Cell-size error of the viscosity in a DSMC model of a showerhead hole

PROBLEM

Helium carrier gas flows along x through a slot-shaped showerhead hole of height H = 0.5 mm. Its velocity varies along y, across the slot. The gas is at T = 400 K and p = 1500 Pa, and the pressure falls along x at the rate G = 10 Pa/mm. The molecular mass is m = 4.0026 amu. The molecules are modelled as hard spheres with an assumed diameter D = 0.2 nm, so the results below are those of the model gas.

A direct simulation Monte Carlo (DSMC) calculation divides the height into M = 100 equal cells of width d = H/M. Collision partners are chosen at random within a cell, whatever their separation, with a probability proportional to their relative speed. Scattering is isotropic. Each cell holds many particles, and the time step tends to zero.

(a) Derive the apparent viscosity to order (d/λ)², where λ is the mean free path.
(b) Find λ, the viscosity without cell error, and the relative error for the given cells.
(c) Find the smallest M that keeps the error below 0.2 %, and its scaling with pressure.
(d) Find how much the cells change the velocity difference between the slot centre and the gas at the wall.

SOLUTION

(a) Apparent viscosity

Let one simulated particle stand for one molecule. A statistical weight F replaces m, kT, n and the cross-section πD² by Fm, FkT, n/F and FπD², which leaves both viscosity terms below unchanged.

In equilibrium, the Green-Kubo relation in its time-integrated form is

η_app = lim(t→∞) ⟨W(t)²⟩ / (2VkT t),

where V is the volume and W is the x-momentum transported along y, summed over momentum times distance. W grows in two ways:

• In free flight it grows at the rate J = Σ m v_x v_y.
• In a collision of particles i and j it jumps by Δp_x Y, where Δp_x is the momentum gained by i and Y = y_i − y_j.

The jump exists because momentum passes instantly between two separated points.

Positions in a cell are uniform for any given velocity history, so Y averages to zero and the cross terms between flight and jumps vanish. Jumps from different collisions are correlated only while a particle's position in its cell is remembered. After averaging over velocities this takes a time of order d divided by the thermal speed. The chance of another collision in that time is of order d/λ, so these correlations enter η_app/η at order (d/λ)³ and are dropped. The flight and jump contributions then add.

Collision averages. Each component of the relative velocity g has variance s² = 2kT/m. Its mean magnitude is ḡ = 4√(kT/(πm)), and the number of collisions per volume and time is

Γ = ½ n² πD² ḡ = 2n²D² √(πkT/m).

Colliding pairs are weighted by g. Averages over collisions, marked c, are therefore

⟨g²⟩_c = ⟨g³⟩/⟨g⟩ = 4s²,  ⟨g⁴⟩_c = ⟨g⁵⟩/⟨g⟩ = 24s⁴.

Flight term. For N particles, ⟨J²⟩ = N(kT)². A collision turns g into g′ of equal length and random direction, and changes J by

ΔJ = (m/2)(g′_x g′_y − g_x g_y).

The directional average of g_x²g_y² is g⁴/15, and the mixed term averages to zero. Hence

⟨(ΔJ)²⟩_c = (m²/4)(2/15)(24s⁴) = (16/5)(kT)².

Collisions leave the equilibrium distribution unchanged, so ⟨JΔJ⟩_c = −½⟨(ΔJ)²⟩_c. The initial decay rate of the correlation of J is

ω = ΓV · ½⟨(ΔJ)²⟩_c / [N(kT)²] = 8Γ/(5n).

Taking the decay as a single exponential, which gives the first Chapman-Enskog approximation, yields

η = nkT/ω = 5n²kT/(8Γ) = [5/(16D²)] √(mkT/π).

This is the viscosity without cell error.

Jump term. Here Δp_x = (m/2)(g′_x − g_x), so

⟨(Δp_x)²⟩_c = (m²/4)(2/3)(4s²) = (4/3)mkT.

Two independent uniform positions in a cell give ⟨Y²⟩ = d²/6. With ΓVt collisions in time t,

η_cell = Γ⟨(Δp_x)²⟩_c⟨Y²⟩/(2kT) = Γmd²/9.

A shear flow u_x = γy confirms this. If the velocities are Maxwellian about the local u_x, the two partners have a relative drift γY. Weighting by g makes the collision average of g_x equal to (4/3)γY to first order in γ. The mean Δp_x is then −(2/3)mγY, and the upward flux of x-momentum is −Γ(2/3)mγd²/6 = −η_cell γ.

Ratio. With λ = 1/(√2 πD²n), the collision rate obeys Γ²/n² = 2kT/(πmλ²). Therefore

η_cell/η = 8Γ²md²/(45n²kT) = 16d²/(45πλ²),

η_app = η[1 + 16d²/(45πλ²)].

(b) Error for the given cells

The ideal-gas law gives

n = p/(kT) = 2.72 × 10²³ m⁻³,
λ = 1/(√2 πD²n) = 20.7 µm.

The viscosity without cell error is

η = [5/(16D²)] √(mkT/π) = 2.67 × 10⁻⁵ Pa s.

The cell width is d = 0.5 mm/100 = 5 µm, so d/λ = 0.241. The relative error is

δ = 16d²/(45πλ²) = 0.659 %,

and η_app = 2.688 × 10⁻⁵ Pa s, compared with η = 2.670 × 10⁻⁵ Pa s.

(c) Number of cells

Setting δ equal to the tolerance ε = 0.2 % gives the largest width

d_max = λ√(45πε/16) = 2.75 µm.

Then H/d_max = 181.6, and the next whole number is M = 182.

Before rounding, the required number is

H/d_max = (H√2 πD²p/(kT)) √(16/(45πε)).

At fixed H, T, D and ε it is proportional to pressure. Doubling the pressure doubles the number of cells needed across the slot.

The plot below shows the relative error δ against the number of cells M at three pressures, with H = 0.5 mm, T = 400 K and D = 0.2 nm held fixed. The curves for 750, 1500 and 3000 Pa fall to the tolerance of 0.2 % at M ≈ 91, 182 and 363, so each doubling of the pressure doubles the number of cells at the crossing.

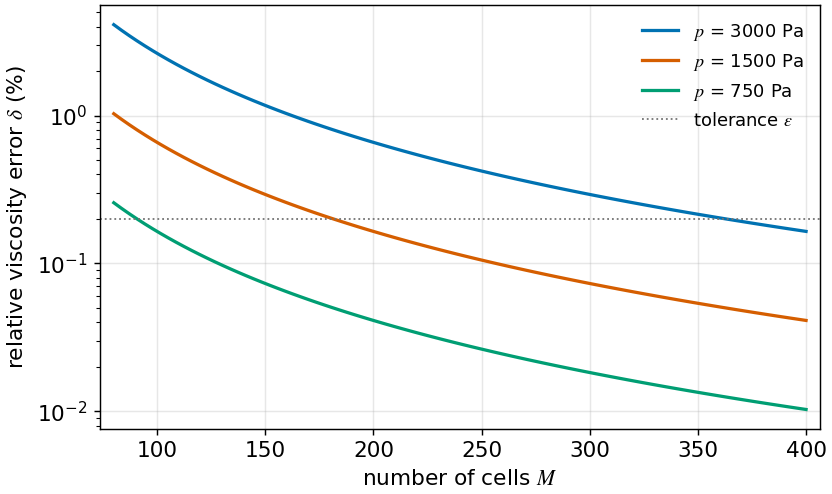

(d) Effect on the velocity profile

Take steady, fully developed flow with the Navier-Stokes momentum balance η d²u/dy² = −G. With y measured from the centre and the profile symmetric,

u(0) − u(H/2) = GH²/(8η).

Slip at the wall cancels from this difference. Without cell error it is 11.70 m/s. With η_app in place of η it is 11.63 m/s. The cells thus lower it by the fraction δ/(1 + δ) = 0.655 %.

RESULT

To order (d/λ)², η_app = η[1 + 16d²/(45πλ²)]. For the model gas, 100 cells raise the viscosity by 0.659 %, and 182 cells keep the error below 0.2 %.